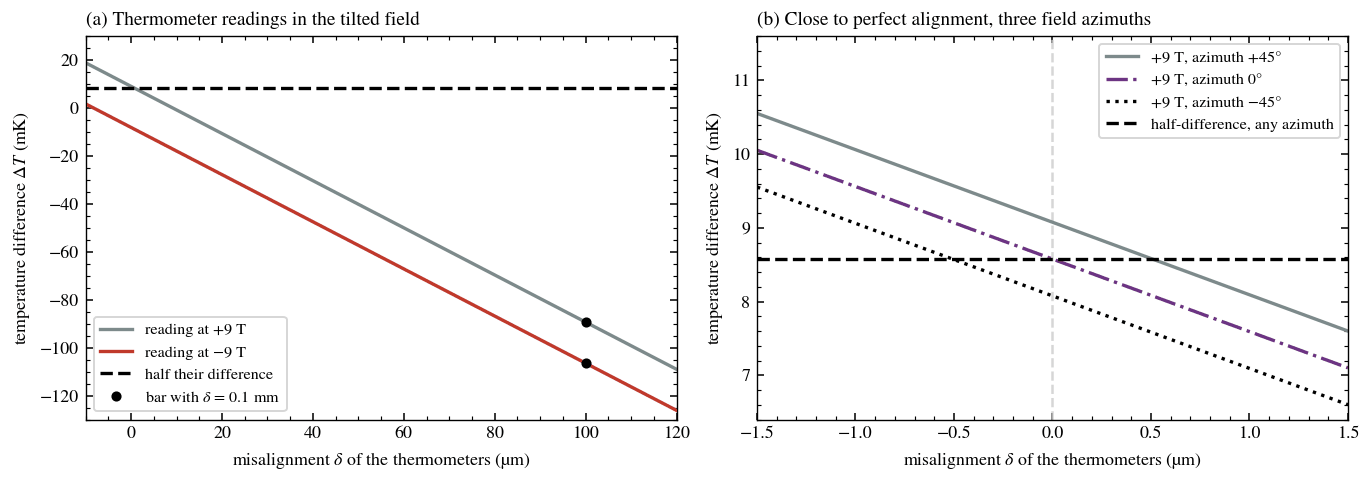

The curves are modelled readings for an n-type In₂O₃ bar at 300 K, from a Boltzmann calculation with rough material parameters. Heat flows along $x$ at $q = 10^4$ W/m². Two thermometers sit 5 mm apart along $y$, with an unwanted offset $\delta$ along $x$. The field is tilted 45° from $z$; its azimuth is the direction of its in-plane part.

**1. Read the slope.** In panel (a), the grey line falls by about 128 mK over 130 µm, or 0.98 mK/µm. This is the ordinary temperature gradient along the bar, picked up through $\delta$. It gives the longitudinal conductivity: $\kappa \approx 10^4/980 \approx 10.2$ W/(m K).

**2. Reverse the field.** Compare the two black dots, then slide left along the lines. Both readings change greatly, but their vertical gap does not. The offset contributes equally at both polarities, so subtraction removes it. Half the gap is the thermal Hall signal, the dashed line. Heat flux, mean temperature and contacts must stay the same in both runs.

**3. Price the shortcut.** Suppose you measured at +9 T only. Read the dashed level in panel (b), take a tenth of it and divide by the slope: for a 10% error from misalignment alone, $\delta$ must stay below about 0.9 µm.

**4. Turn the azimuth.** At $\delta = 0$ the three sloping lines still disagree. A tilted field also creates a transverse signal that is even in field. It vanishes at azimuth 0° and has opposite signs at ±45°. Find where the grey line crosses the dashed one: there, the offset exactly cancels this even signal. Multiplying that $\delta$ by the slope gives its size, about 0.5 mK.

**5. Choose the subtraction.** Half the difference between opposite fields isolates the Hall signal. Half the difference between the grey and dotted lines isolates the even transverse signal instead, at any fixed $\delta$.

The Hall signal's size is uncertain by about an order of magnitude, partly because phonon Hall transport is omitted. Its sign change under field reversal is not, for this nonmagnetic bar in linear response.